# Where Latter's rule switches

Local-density exchange leaves the outer electrons of a neutral atom too weakly bound. Latter's rule compares the full potential $v$ with $-(Z-N+1)/r$, for nuclear charge $Z$ and $N$ electrons, and keeps the lower one at each radius $r$. Here it acts on two model densities with $Z=N=4$, which share a core but differ in valence spread; neither is self-consistent.

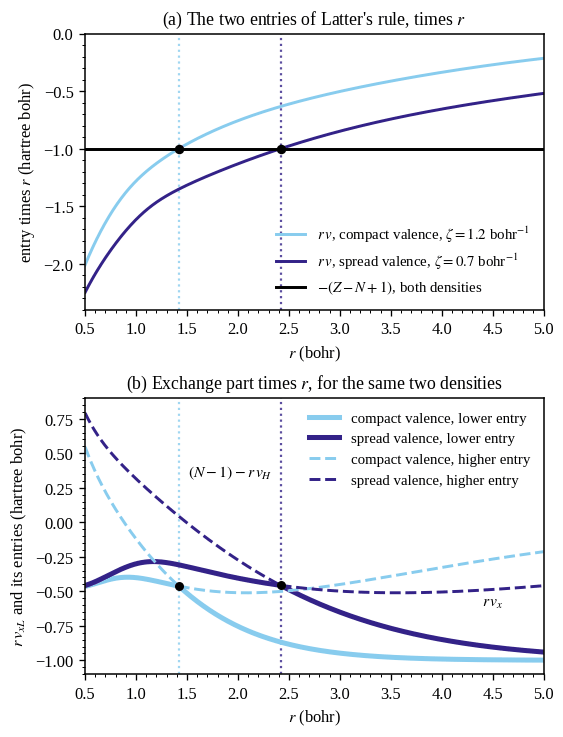

**Nayra:** The rule has a density threshold. In panel (b) both black dots, where it switches, sit at nearly the same height.

**Tomasz:** I don't think the density is the same at both.

**Nayra:** Local exchange depends only on density: $v_x\propto -n^{1/3}$. Same height, same density.

**Tomasz:** The height is $r\,v_x$. Drop from the dots to the radius axis: about 1.4 and 2.4 bohr. Equal products mean $n^{1/3}$ differs by $2.4/1.4\approx1.7$, so the compact density is about five times higher at its switch.

**Nayra:** Then what triggers it?

**Tomasz:** Panel (a): the coloured curve meeting the black line. You supply $Z-N+1$, which sets that line's height. The density decides where the curve reaches it.

**Nayra:** So I can't store the radius as a fixed cutoff. Each time the density is updated, I have to find the crossing again.